The dashed curve's dip at the left edge isn't the expansion becoming reliable again. Each curve shows the error of one approximation to the same quantity: the short-range correlation energy missing from a calculation that keeps only the repulsion $2\,\mathrm{erf}(\mu r)/r$. The reference is a numerical solution for a model, two electrons on a 3-sphere.

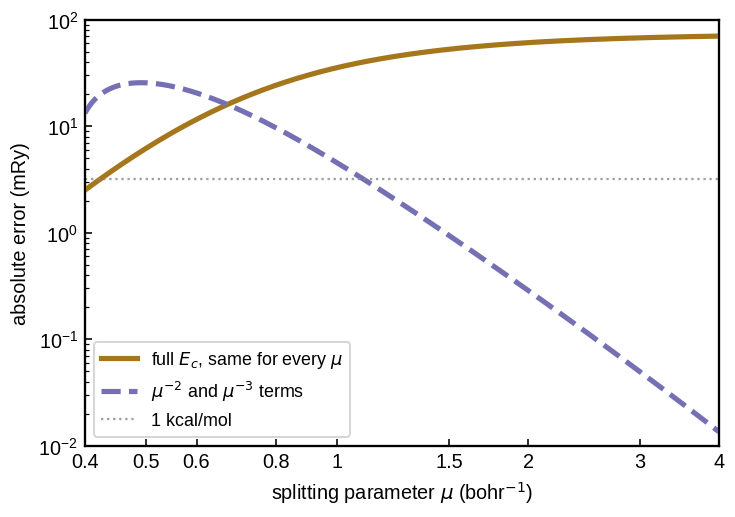

The dashed option is $-62.21/\mu^2+19.48/\mu^3$ (mRy, $\mu$ in bohr$^{-1}$). At $\mu=0.4$ that is $-388.8+304.4=-84.4$ mRy, against a true value of $-71.2$. Two huge terms nearly cancel. Just off the plot, at $\mu\approx0.31$, their sum is zero, and below that it has the wrong sign and diverges.

So choose by $\mu$; the crossing, here at $0.67$, shifts with the system:

- **Left of the crossing:** use the full $E_c$. As $\mu\to0$ the kept repulsion vanishes, so all the correlation is missing and this choice becomes exact.
- **Right of it:** use the two terms. The missing part now comes from close encounters, which the expansion describes. The full $E_c$ double-counts what the calculation already contains.

For 1 kcal/mol, compare each curve with the dotted line instead. In this model neither option qualifies between $\mu\approx0.42$ and $1.1$, and at the crossing both miss by a factor of five. In that window you need a third option: a functional that interpolates between the two limits.